Sense margin of multi-row magnetic logic-in-memory: limits and scaling

1. Levels and margins

N magnetic tunnel junctions are connected in parallel, each at the same fixed voltage V, and their summed current is compared with a fixed, noiseless threshold. The parallel state has mean conductance G_P and the antiparallel state has mean conductance G_AP. The TMR ratio is T = G_P/G_AP − 1 > 0, and r = 1 + T is the conductance ratio. Conductances are Gaussian and independent between junctions, with standard deviation s times the mean in either state.

Let k junctions be parallel. In units of V·G_AP the summed current has

mean: μ_k = kr + (N − k) = N + kT
standard deviation: σ_k = s √(kr² + N − k)

Neighbouring levels are therefore T apart for every k. Place the threshold z standard deviations above level k − 1 and z standard deviations below level k. The two distances add up to the gap, zσ_(k−1) + zσ_k = T, so

z_k = T / {s [√(kr² + N − k) + √((k − 1)r² + N − k + 1)]}

Each of the two levels is then misread across this threshold with probability Q(z_k), where Q(z) = ½ erfc(z/√2).

Two gaps matter here.

Top gap, k = N (all rows parallel against one row antiparallel, the AND decision):
z_top = T / {s [r√N + √((N − 1)r² + 1)]}

Majority gap, N odd and k = (N + 1)/2:
z_maj = T / {s [√(Na + b) + √(Na − b)]}, with a = (r² + 1)/2 and b = (r² − 1)/2

Since r > 1, σ_k grows with k, and the top gap has the smallest z of all gaps when N > 1. A three-row majority readout separates k = 1 from k = 2, so its error follows from z_maj.

2. Dimensional analysis

The dimensional inputs are V, G_P, G_AP and the two conductance deviations. V and G_AP supply the units of voltage and conductance. What remains is r and the common relative spread s, together with the pure numbers N and k. Hence z depends on neither the read voltage nor the absolute conductance. Because s multiplies every deviation, z = f(T, N, k)/s, and one function f carries the remaining dependence.

3. Small and large T

For T → 0 at fixed N, expand the square roots to first order in T:

z_top ≈ T/(2s√N) · [1 − (1 − 1/(2N))T]
z_maj ≈ T/(2s√3) · [1 − T/2] for N = 3

For large T, divide numerator and denominator by r and set u = 1/r:

z_top = (1 − u) / {s [√N + √(N − 1 + u²)]}

For N ≥ 2 the root changes at order u², so the leading correction comes from the numerator:

z_top ≈ (√N − √(N − 1))/s · (1 − 1/r)
z_maj ≈ (√2 − 1)/s · (1 − 1/r) for N = 3

As u falls, the numerator rises and the denominator falls. Thus z increases with T towards a finite ceiling: the spread of the parallel junctions grows in proportion to the signal.

The crossover is where the leading small-T law meets the ceiling:

top gap: T× = 2√N/(√N + √(N − 1))
three-row majority: T× = 2√3/(1 + √2)

For N = 3 these are 1.10 and 1.43. The ceiling also bounds the spread. A required margin z* cannot be reached at any T if s ≥ (√N − √(N − 1))/z* for the top gap, or s ≥ (√2 − 1)/z* for the three-row majority.

The full margins z_top and z_maj are compared with their common leading small-T law, T/(2s√N), and with their separate large-T ceilings, for N = 3 and s = 0.04. Both margins approach the small-T law as T falls and their own ceilings as T grows. The law crosses each ceiling at T×, where the full margin lies clearly below both.

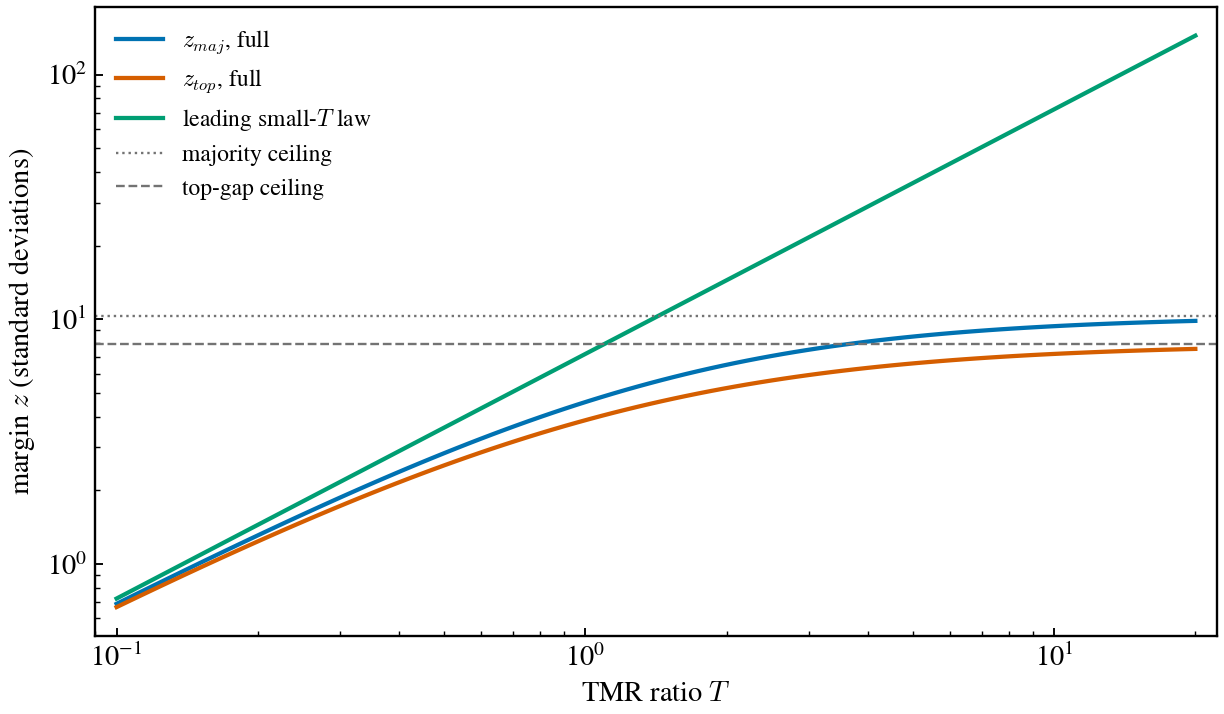

4. Small and large N

For large N at fixed T, expansion in 1/N gives

z_top ≈ T/(2sr√N) · [1 + (1 − 1/r²)/(4N)]
z_maj ≈ T/(2s√(Na)) · [1 + b²/(8a²N²)]

The majority correction starts at 1/N² because the terms ±b cancel at first order. Both margins fall as 1/√N, and their leading ratio z_maj/z_top is r/√a = √(2r²/(r² + 1)), which lies between 1 and √2.

The smallest case is N = 1, where both gaps coincide and z = T/[s(T + 2)]. The leading large-N laws meet this value at N× = (r + 1)²/(4r²) for the top gap and N× = (r + 1)²/[2(r² + 1)] for the majority gap. Both are below 1 for r > 1, so the crossover lies below the smallest possible row count.

The row capacity follows in closed form. Let A = T/(sz*) be the required sum of the two square roots. For the top gap their squares differ by r² − 1, so their difference is (r² − 1)/A. Adding sum and difference gives 2r√N, hence

N_top = {[A + (r² − 1)/A]/(2r)}²

For the majority gap the squares differ by 2b and add up to 2Na, hence

N_maj = A²/(4a) + b²/(aA²)

Both hold for A ≥ r + 1, which means that a single row meets the requirement. Round N_top down to an integer and N_maj down to an odd integer. For small sz* both capacities scale as 1/(sz*)².

5. Small and large s

The margin is proportional to 1/s throughout, but the error is not a power of s. For small s, z is large, and repeated integration by parts of the Gaussian tail gives

Q(z) ≈ exp(−z²/2)/(z√(2π)) · (1 − 1/z²)

For large s, z is small and

Q(z) ≈ ½ − z/√(2π) · (1 − z²/6)

Take z = 1 as the crossover, where the tail correction 1/z² equals its leading term. This gives s× = f(T, N, k). The large-s regime belongs to the Gaussian model, which assigns a junction a nonpositive conductance with probability Q(1/s).

The logarithmic sensitivity of the error is d ln Q/d ln s = z exp(−z²/2)/[√(2π) Q(z)], which tends to z² + 1 for large z.

6. Numbers for the three-row majority readout

Take N = 3, T = 1.5 and s = 0.04. The majority margin is z_maj = 5.73, and the error is Q = 5.07 × 10⁻⁹ for each of the levels k = 1 and k = 2. The threshold lies at 5.16 V·G_AP, below the midpoint 5.25 V·G_AP because the lower level is narrower. If the eight input words are equally likely, the mean error is 3.81 × 10⁻⁹: six of the eight words sit next to the threshold.

An AND decision on the same rows has z_top = 4.68 and Q = 1.40 × 10⁻⁶.

Comparison of the two-term forms with the full expressions:

Form | z_top | z_maj
small T | −2.71 | 2.71
large T | 4.77 | 6.21
large N | 4.63 | 5.73
full | 4.68 | 5.73

The negative small-T entry shows that this expansion cannot be used for the top gap at this T. The setting lies above both T crossovers.

The crossover spreads are s× = 0.187 for the top gap and 0.229 for the majority gap, so the setting is on the small-s side. There the majority error has a logarithmic sensitivity of 33.8: a small relative rise in s raises the error by that multiple of the relative change.

Scaling with row count at the same T and s:

N | z_top | Q(z_top) | z_maj | Q(z_maj)
1 | 10.7 | 4.36 × 10⁻²⁷ | 10.7 | 4.36 × 10⁻²⁷
3 | 4.68 | 1.40 × 10⁻⁶ | 5.73 | 5.07 × 10⁻⁹
5 | 3.51 | 2.26 × 10⁻⁴ | 4.42 | 5.03 × 10⁻⁶
7 | 2.93 | 0.00172 | 3.73 | 9.68 × 10⁻⁵

For a required margin z* = 4, the capacity formulas give N_top = 3.95 and N_maj = 6.08. The top-gap decision therefore admits 3 rows and the majority decision 5. With three rows, the spread must stay below 0.0795 for the top gap and 0.104 for the majority gap, or no TMR ratio reaches this margin.